# Sideways motion in a sloping barrier

The tunnelling curves for the model hafnia film are done: barrier 2.0 eV, oxide mass 0.20 electron masses, WKB exponent only, with no traps or image force. I'm following one electron, which leaves the metal at the Fermi level with 5.0 MV/cm across the oxide (light blue).

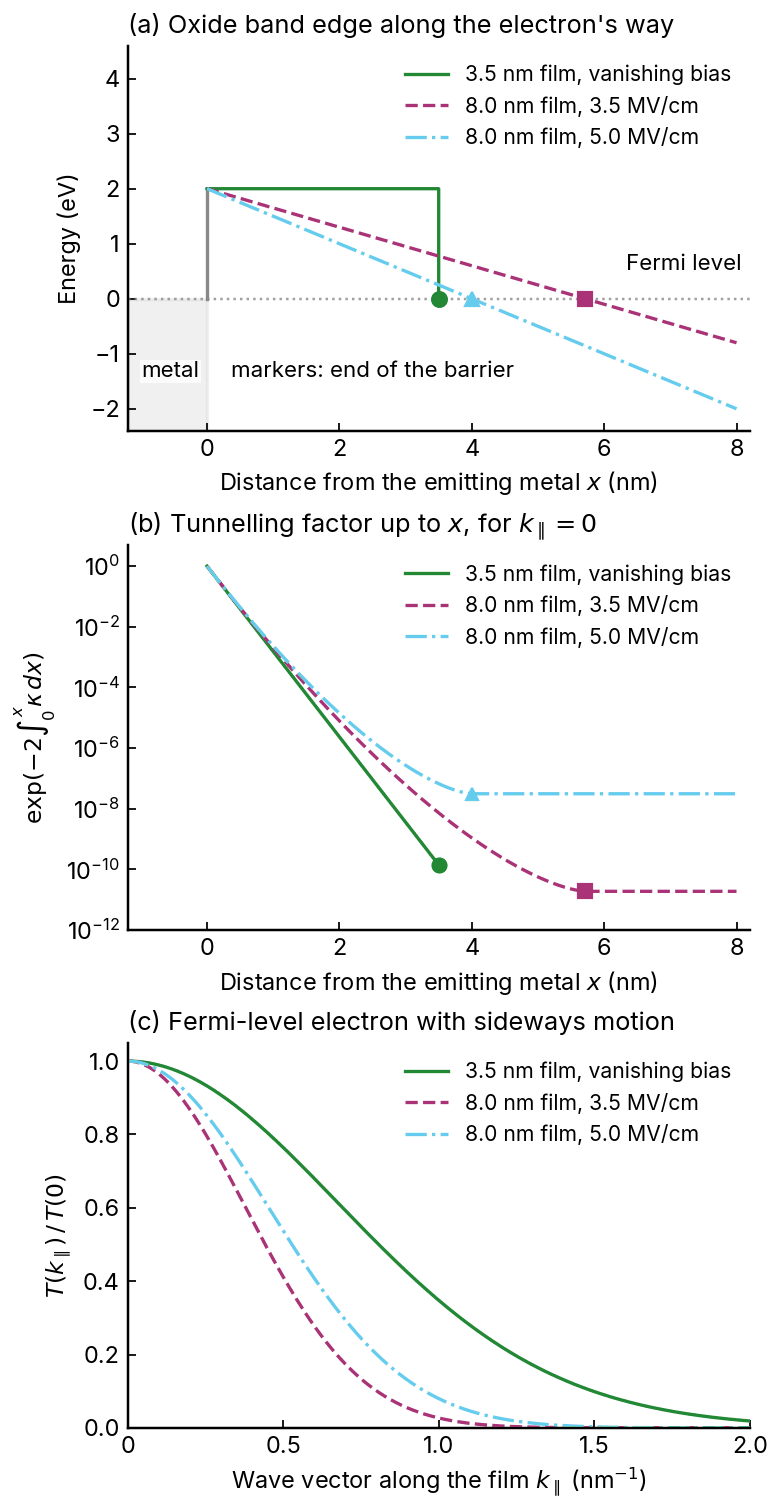

In (a) it enters under a 2 eV barrier and comes out at the triangle, $L = 4.0$ nm from the metal. In (b) its curve flattens on the way, because the decay rate $\kappa$ shrinks as the band edge comes down. From the triangle I go left, at constant height, to the green line and meet it near 2.7 nm. So the slope makes 4.0 nm of barrier cost only as much as $\tfrac{2}{3}L$ of flat barrier.

By that measure its barrier is thinner than the 3.5 nm green one. A thinner flat barrier is also more forgiving of sideways motion, so in (c) light blue should lie outside green. It lies well inside.

**Idea.** Sideways motion, with wave vector $k_\parallel$ conserved, turns $\kappa$ into $\sqrt{\kappa^2 + k_\parallel^2} \approx \kappa + k_\parallel^2/(2\kappa)$. The extra decay is largest where $\kappa$ is small, which is the last stretch before the exit, where the electron was getting through almost free.

**Quick sum.** The extra exponent is $k_\parallel^2\int dx/\kappa$. With $\kappa_0$ the decay rate at the metal:

- flat film, thickness $d$: $\;k_\parallel^2\, d/\kappa_0$
- sloping barrier, $\kappa = \kappa_0\sqrt{1 - x/L}$: $\;k_\parallel^2\, 2L/\kappa_0$

(The expansion fails right at the exit, but the integral stays finite.)

So the same triangle counts as $\tfrac{2}{3}L$ for an electron going straight ahead and as $2L$ for the penalty on sideways motion. For my electron that is 8.0 nm against green's 3.5 nm. Widths in $k_\parallel$ go as one over the square root, so light blue should be narrower than green by $\sqrt{8.0/3.5} = 1.5$.

**Test.** I lay a ruler across (c) at 0.5, read off where green crosses, and divide by 1.5. That lands on the light-blue crossing. For magenta, $L = 5.7$ nm gives a factor $\sqrt{11.4/3.5} = 1.8$, and that works too.

**How much sideways energy is this?** I put the light-blue crossing into $\hbar^2k_\parallel^2/(2m)$, with $m$ the oxide mass, and get about 0.05 eV. Against a barrier that starts at 2 eV, that little is enough to halve the electron's chance of getting through.